# Why the blue curve below zero doesn't mean that the nucleus repels the 1s electron

You read the blue curve as a force: in a heavy ion, the nuclear charge itself pushes the 1s electron outward, and the orange part pulls it back in. The trouble starts with the zero line, which doesn't stand for "no attraction". Once that is settled, the two coloured curves turn out to be two entries in a sum, and only the black one describes the electron.

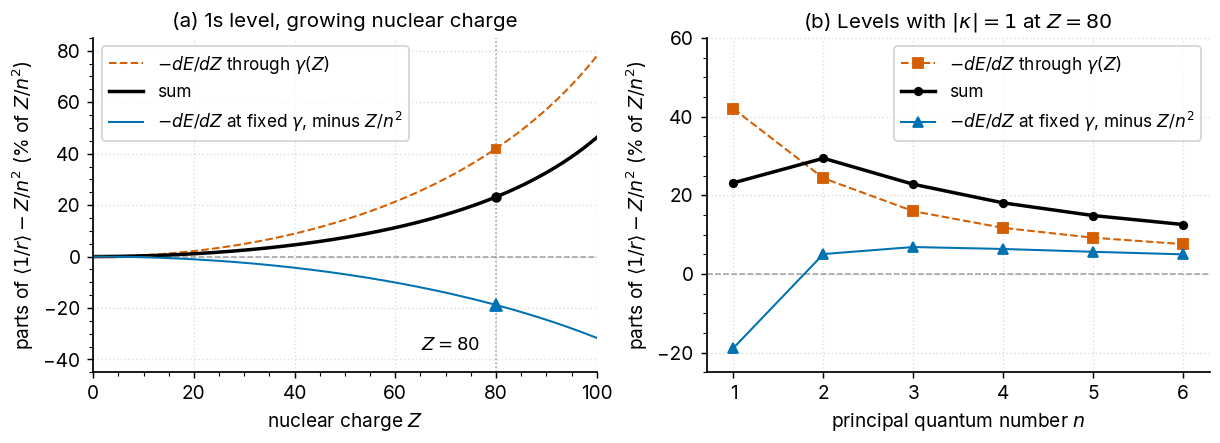

**What zero means**

The figure treats a single electron bound to a point nucleus, with energies $E$ from the Dirac equation. The charge $Z$ enters the Hamiltonian only through the attraction $-Z/r$, so the slope of the energy gives the mean inverse radius:

$$\left\langle \frac1r\right\rangle=-\frac{dE}{dZ}.$$

Without relativity this equals $Z/n^2$ in atomic units, where $n$ is the principal quantum number. That value has been subtracted, and it is the dashed grey line at zero.

Now go to the blue triangle at $Z=80$ in panel (a). It sits near $-19\%$. The blue share of the slope is therefore about 81% of 80, or 65 bohr$^{-1}$. It is positive: even in this share, more charge means a lower energy. The legend's "minus $Z/n^2$" applies to blue and not to orange, which is why only blue can dip below the line.

**What the colours separate**

For the levels drawn here, the energy can be written as

$$E=\frac{c^2 s}{\sqrt{s^2+\zeta^2}},\qquad s=n-1+\gamma,\qquad \zeta=\frac Zc,\qquad \gamma=\sqrt{1-\zeta^2},$$

with $c\approx137$ the speed of light. The number $\gamma$ also sets how the wave function behaves close to the nucleus: $r$ times the radial function starts out as $r^\gamma$.

So $Z$ appears twice, once in the visible $\zeta$ and once hidden inside $\gamma$. Blue varies the first and freezes the second. Orange does the reverse. A real electron can't do either alone, because changing the charge changes both.

**How the two add up**

For 1s, $s=\gamma$ and the square root equals 1. The blue share is then $Z\gamma$, so the depth of the blue curve below zero is simply $1-\gamma$. You can read $\gamma$ straight off the plot: about 0.81 at $Z=80$.

The orange share is $Z\zeta^2/\gamma$. Since $\gamma^2+\zeta^2=1$, the sum is short:

$$\left\langle\frac1r\right\rangle_{1s}=Z\gamma+\frac{Z\zeta^2}{\gamma}=\frac Z\gamma .$$

With $\gamma\approx0.81$, this is $1/0.81\approx1.23$ times the nonrelativistic value. Check that against the black dot. Then repeat the exercise at the right-hand edge: take $\gamma$ from the blue curve, invert it, and see whether the black curve ends where your number says.

The black curve is above zero for every charge drawn beyond $Z=0$. Relativity raises the mean inverse radius of 1s, the opposite of being pushed outward.

**Why blue isn't a force at all**

The same 1s energy can be written more briefly as $E=\gamma c^2$. Nothing physical has changed, but now $Z$ appears only inside $\gamma$. Freeze $\gamma$ in this version and the energy doesn't respond to $Z$ at all. The blue curve would lie flat at $-100\%$, and the orange one would move up to compensate. The black curve would stay exactly where it is.

The split therefore depends on how the formula is written, and the sum doesn't. The reason is that $\gamma^2+\zeta^2=1$ ties $\gamma$ to $Z$. The two versions of the energy agree only where this relation holds, and changing $Z$ at frozen $\gamma$ breaks it. A derivative at constant volume in thermodynamics is different: you can really heat a gas in a rigid box. No ion lets you change its charge and keep its $\gamma$.

**What panel (b) adds**

Panel (b) keeps $Z=80$ and climbs through the levels with $|\kappa|=1$, where $\kappa$ is the Dirac angular quantum number. These are the $s_{1/2}$ levels and, from $n=2$, also the $p_{1/2}$ levels, which have the same values for a point nucleus.

Follow the step from $n=1$ to $n=2$. Blue jumps up by about 24 percentage points. Read how far orange falls over the same step: it is less, so black rises. On the next step blue hardly gains, orange still loses several points, and black turns down. That accounts for the peak in this particular split, but don't take the blue sign change as the electron switching from repulsion to attraction.

The peak also needs its units. Each percentage refers to its own $Z/n^2$, which is 80 bohr$^{-1}$ for $n=1$ but only 20 for $n=2$. The black dot at $n=1$ thus stands for a gain of about 18 bohr$^{-1}$. Apply the height of the next black dot to 20, and you get about 6. The $n=2$ levels have the larger relative increase, while 1s has by far the larger absolute one.

A nucleus of realistic size lowers the 1s value slightly at $Z=80$, but the increase still rounds to 23%. So for any question about where the electron is, use the black curve; the coloured ones tell you how this way of writing the energy delivers it.